Dear Ilse,

Reversing the current on your tin stripes separates two quantities that a single polarity mixes: the thermal force and the stress that the stripe can hold. Below I set out the model, infer its parameters from ten edge displacements and a tracer run, and carry the reading errors through to a critical length that you can test.

## Conventions and premises

The stripe runs from $x=0$ to $x=L$. Current density $j$ and all forces on atoms are positive along $+x$, and the stress $\sigma$ is positive in tension. The effective charge number $Z^*$ carries its own sign, $e$ is the positive elementary charge, $\rho$ the resistivity, $Q^*$ the heat of transport and $\Omega$ the atomic volume. The two driving forces are

$$F_e=Z^*e\rho j,\qquad F_t=-\frac{Q^*}{T}\frac{dT}{dx},\qquad F=F_e+F_t .$$

I take both as uniform along the stripe, and $F_t$ as independent of $j$. The underlayer carries no current in the model, so $j$ is the current divided by the tin cross-section. You built the stage to be isothermal. I keep $F_t$ as an unknown, so that the data can test this.

With diffusivity $D$, atom density $c=1/\Omega$ and mobility $D/(k_BT)$, the atomic flux is

$$J=\frac{cD}{k_BT}\left(F+\Omega\frac{\partial\sigma}{\partial x}\right).$$

The plus sign says that atoms move towards tension.

## Why a short stripe comes to rest

Let both ends be blocked, so that $J=0$ there, and let the stripe start without stress. For small density changes, adding atoms lowers the tension through $d\sigma=-B\,dc/c$ with a constant modulus $B$. Conservation of atoms then gives

$$\frac{\partial\sigma}{\partial t}=\kappa\frac{\partial^2\sigma}{\partial x^2},\qquad \kappa=\frac{DB\Omega}{k_BT},\qquad \frac{\partial\sigma}{\partial x}=-\frac{F}{\Omega}\ \text{ at both ends.}$$

The solution is

$$\sigma=-\frac F\Omega\left[x-\frac L2+\frac{4L}{\pi^2}\sum_{n\ \text{odd}}\frac{\cos(n\pi x/L)}{n^2}\,e^{-n^2\pi^2\kappa t/L^2}\right].$$

At $t=0$ the cosine series cancels $x-L/2$. The difference between the ends is

$$|\sigma(0)-\sigma(L)|=\frac{|F|L}{\Omega}\left[1-\frac{8}{\pi^2}\sum_{n\ \text{odd}}\frac{e^{-n^2\pi^2\kappa t/L^2}}{n^2}\right].$$

Every exponential falls with time, so the difference rises steadily from zero towards $|F|L/\Omega$ and stays below that limit. Let $S$ be the largest end-to-end stress difference that the stripe sustains before its ends yield. If $|F|L/\Omega<S$, the ends stay blocked, the stress gradient tends to $-F/\Omega$ and the flux tends to zero. Net migration therefore stops when

$$L<L_c=\frac{\Omega S}{|F_e+F_t|}.$$

The forces add with their signs before the modulus is taken. If they cancel, no finite length is critical. 

## What happens above the threshold

For $L>L_c$ the stress difference reaches $S$ after a finite time. From then on I let the accumulating end extrude material and the depleted edge recede, with both end stresses held fixed and their difference equal to $S$. With fixed end values the diffusion equation relaxes to a straight stress profile of slope $S/L$ in magnitude, which opposes $F$. The flux is then uniform, and the depleted edge recedes at the speed

$$u=\Omega|J|=\frac{D}{k_BT}\left(|F|-\frac{\Omega S}{L}\right).$$

This speed vanishes at $L=L_c$, so drift data above the threshold determine where the threshold lies.

## The readings

All readings in this letter are made for the exercise and rounded as data are. The stripes have $L=$ 50 µm and sit at 400 K. After steady drift has set in, the recession of the depleted edge is read over $\tau=$ 10000 s. Each entry comes from a fresh stripe, and the errors are independent with a standard deviation $s=$ 5 nm. $X_+$ belongs to current along $+x$ and $X_-$ to the same magnitude along $-x$.

| Magnitude of $j$ (A/cm²) | $X_+$ (nm) | $X_-$ (nm) |
|---|---|---|
| 6000 | 91 | 84 |
| 8000 | 163 | 172 |
| 10000 | 249 | 250 |
| 12000 | 327 | 320 |
| 14000 | 398 | 408 |

For current along $+x$ the edge at $x=L$ recedes; for current along $-x$ it is the edge at $x=0$. A separate tracer run, also made for the exercise, gives $D=$ 5 × 10⁻¹⁵ m²/s with a standard error of 5 × 10⁻¹⁶ m²/s.

Two further parameters of the model stripe are assumed: an atomic volume of 0.027 nm³ and a resistivity of 1.5 × 10⁻⁷ Ω m. I treat these two, and $T$, $L$, $\tau$ and $j$, as free of error. Each recession is below one hundredth of $L$, and the model keeps $L$ constant during a reading.

**The problem.** Find $Z^*$, $S$ and $F_t$ with their errors. Then predict the critical length at 5000 A/cm² for either direction of current.

## From displacements to three coefficients

The receding edge fixes the sign of $Z^*$. Current along $+x$ depletes the end at $x=L$, so atoms move towards $-x$, against the current. This happens at each current density in the table, and reversing the current reverses the motion. The electrical force thus outweighs $F_t$, and $Z^*<0$.

From here on, $j$ in the fit denotes the magnitude of the current density. For current along $+x$ the total force has magnitude $|Z^*|e\rho j-F_t$; for current along $-x$ it has magnitude $|Z^*|e\rho j+F_t$. Multiplying the speed by $\tau$ gives

$$X_\pm=aj-b\mp d,$$

$$a=\frac{\tau D|Z^*|e\rho}{k_BT},\qquad b=\frac{\tau D\,\Omega S}{k_BT\,L},\qquad d=\frac{\tau D\,F_t}{k_BT}.$$

For each current density form the mean $\bar X=(X_++X_-)/2$ and the half-difference $\delta=(X_--X_+)/2$. With $m=aj-b$, the squared misfit of a pair is

$$(X_+-m+d)^2+(X_--m-d)^2=2(\bar X-m)^2+2(\delta-d)^2 .$$

Least squares therefore splits into two separate problems: a straight line through the means, and an average of the half-differences. With $n=5$ current densities, averages in angle brackets and $K=\sum_i(j_i-\langle j\rangle)^2$,

$$a=\frac{\sum_i(j_i-\langle j\rangle)\bar X_i}{K},\qquad b=a\langle j\rangle-\langle\bar X\rangle,\qquad d=\langle\delta\rangle .$$

The table gives

- $a=$ 0.0394 nm per A/cm²,
- $b=$ 147 nm,
- $d=$ 0.60 nm.

The sum of squared residuals divided by $s^2$ is 6.65. Ten readings less three fitted coefficients leave 7 degrees of freedom, and 7 is the expectation of this sum if the model and the stated $s$ are right.

## Errors of the coefficients

Since $X_+$ and $X_-$ have equal variances and independent errors, $\bar X$ and $\delta$ each have variance $s^2/2$ and are uncorrelated. The slope is a weighted sum of the $\bar X_i$ whose weights add to zero, so it is uncorrelated with $\langle\bar X\rangle$. Hence

$$\operatorname{var}a=\frac{s^2}{2K},\qquad \operatorname{var}b=\frac{s^2}{2}\left(\frac1n+\frac{\langle j\rangle^2}{K}\right),$$

$$\operatorname{cov}(a,b)=\frac{s^2\langle j\rangle}{2K},\qquad \operatorname{var}d=\frac{s^2}{2n}.$$

The standard errors are 5.6 × 10⁻⁴ nm per A/cm² for $a$, 5.8 nm for $b$ and 1.6 nm for $d$. The covariance of $a$ and $b$ is positive.

## The physical parameters

Inverting the three definitions gives

$$|Z^*|=\frac{k_BT\,a}{\tau De\rho},\qquad S=\frac{k_BT\,L\,b}{\tau D\,\Omega},\qquad F_t=\frac{k_BT\,d}{\tau D}.$$

The tracer error is independent of the displacement errors. To first order the relative variances add:

$$\left(\frac{\Delta Z^*}{Z^*}\right)^2=\frac{\operatorname{var}a}{a^2}+\left(\frac{\Delta D}{D}\right)^2,\qquad
\left(\frac{\Delta S}{S}\right)^2=\frac{\operatorname{var}b}{b^2}+\left(\frac{\Delta D}{D}\right)^2 .$$

For the thermal force I write the absolute form, which also holds when $d$ is near zero:

$$(\Delta F_t)^2=\left(\frac{k_BT}{\tau D}\right)^2\left[\operatorname{var}d+d^2\left(\frac{\Delta D}{D}\right)^2\right].$$

The results for the model stripe are

| Parameter | Value | Standard error |
|---|---|---|
| $Z^*$ | −18.1 | 1.8 |
| $S$ (MPa) | 30.1 | 3.2 |
| $F_t$ (N) | 6.6 × 10⁻²⁰ | 1.7 × 10⁻¹⁹ |

The thermal force differs from zero by less than its standard error, so the readings agree with your isothermal stage. They also limit it: $|F_t|$ plus twice its error comes to 2.6 percent of the threshold force $\Omega S/L$.

The runs fix the product $Q^*\,dT/dx=-TF_t$ and not its factors. For an assumed $|Q^*|$ of 0.2 eV, the standard error of $F_t$ corresponds to a temperature difference of 0.11 K between the ends of the stripe.

## What the tracer run does and does not decide

Multiply $D$ by any positive number and divide $Z^*$, $S$ and $F_t$ by the same number. The coefficients $a$, $b$ and $d$ do not change, and neither does any displacement. Drift readings alone therefore cannot set the scale of the three parameters; the tracer run sets it. The relative error of $D$ is larger than those of $a$ and $b$, so it is the largest term in the errors of both $Z^*$ and $S$.

Because $|Z^*|$ and $S$ share the factor $1/D$, their errors move together. Their correlation coefficient is

$$r=\frac{\operatorname{cov}(a,b)/(ab)+(\Delta D/D)^2}{(\Delta Z^*/Z^*)(\Delta S/S)},$$

which here equals 0.971. Quoting the two errors as if they were independent would overstate the uncertainty of the ratio $S/|Z^*|$, in which $D$ cancels.

The threshold needs that ratio. For $F_t=0$ a stripe of length $L$ stops drifting at the current density

$$j_c=\frac ba=\frac{\Omega S}{|Z^*|e\rho L}.$$

To find its error, write $j_c=\langle j\rangle-\langle\bar X\rangle/a$. The errors of $\langle\bar X\rangle$ and $a$ are uncorrelated, and $\langle\bar X\rangle/a=\langle j\rangle-j_c$, so to first order

$$\Delta j_c=\frac{s}{\sqrt2\,a}\sqrt{\frac1n+\frac{(\langle j\rangle-j_c)^2}{K}} .$$

The numbers are $j_c=$ 3740 A/cm² with an error of 98 A/cm². Dropping the covariance of $a$ and $b$ would have given 160 A/cm², which is too large.

The readings for both directions of current are compared with the fitted mean recession, $aj-b$ above $j_c$ and zero below it, for $L=$ 50 µm, $T=$ 400 K and $\tau=$ 10000 s. Both sets lie close to the same rising line, and its continuation below the lowest measured current density reaches zero at $j_c$.

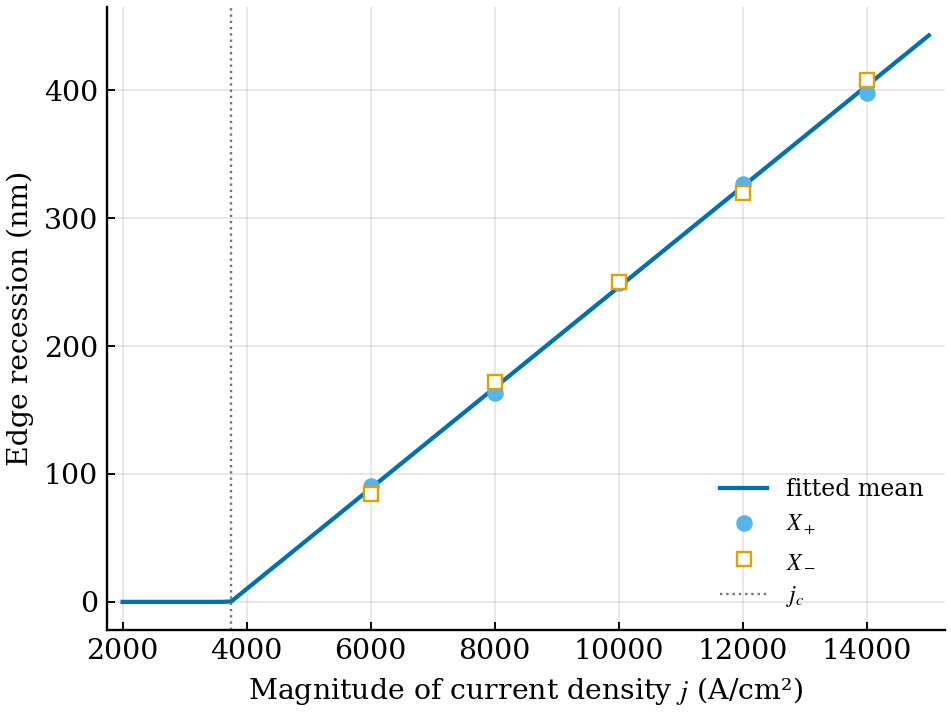

The formula also tells you how to choose the currents. The second term under the root is the price of extrapolating from the mean current down to the threshold. Lowering all five current densities by 1000 A/cm² leaves $K$ unchanged and keeps every run above the inferred threshold. With the same $s$, the error falls to 85 A/cm².

## The critical length and its error

Substituting the inferred parameters into $L_c=\Omega S/|F_e+F_t|$ removes $D$, $T$, $\tau$, $\rho$ and $\Omega$ together:

$$L_c^{\pm}=L\,\frac{b}{aj\mp d}.$$

The upper sign is for current along $+x$. Let $g_\pm=aj\mp d$. Differentiating the logarithm gives

$$\frac{\delta L_c^\pm}{L_c^\pm}=\frac{\delta b}{b}-\frac{j\,\delta a\mp\delta d}{g_\pm},$$

and, since $d$ is uncorrelated with $a$ and $b$,

$$\left(\frac{\Delta L_c^\pm}{L_c^\pm}\right)^2=\frac{\operatorname{var}b}{b^2}-\frac{2j\operatorname{cov}(a,b)}{b\,g_\pm}+\frac{j^2\operatorname{var}a+\operatorname{var}d}{g_\pm^2}.$$

At 5000 A/cm² this yields

- current along $+x$: $L_c=$ 37.5 µm, error 1.0 µm;
- current along $-x$: $L_c=$ 37.3 µm, error 1.0 µm.

If you impose $F_t=0$ instead of fitting it, both directions share the value $Lj_c/j=$ 37.4 µm, with an error of 0.98 µm.

## A test on two new lengths

Take stripes with the same $S$ and $D$, one of 30 µm and one of 45 µm, and run both at 5000 A/cm². The shorter lies below both critical lengths by more than two standard errors, so the model has it come to rest for either direction of current. The longer lies above both by more than two standard errors, so its edge should keep receding.

For the longer stripe, of length $L'$, the opposing stress term scales as $L/L'$. Averaging the two polarities removes $d$, and the predicted recession over the same $\tau$ is

$$\bar X'=aj-b\frac{L}{L'},$$

$$(\Delta\bar X')^2=j^2\operatorname{var}a-2j\frac{L}{L'}\operatorname{cov}(a,b)+\left(\frac{L}{L'}\right)^2\operatorname{var}b .$$

That is 33.1 nm, with an error of 3.8 nm from the fitted coefficients. Your own reading error adds to this in quadrature: $s/\sqrt2$ for one stripe per polarity. A mean recession well outside the combined error would contradict at least one premise.

Yours,
Henrik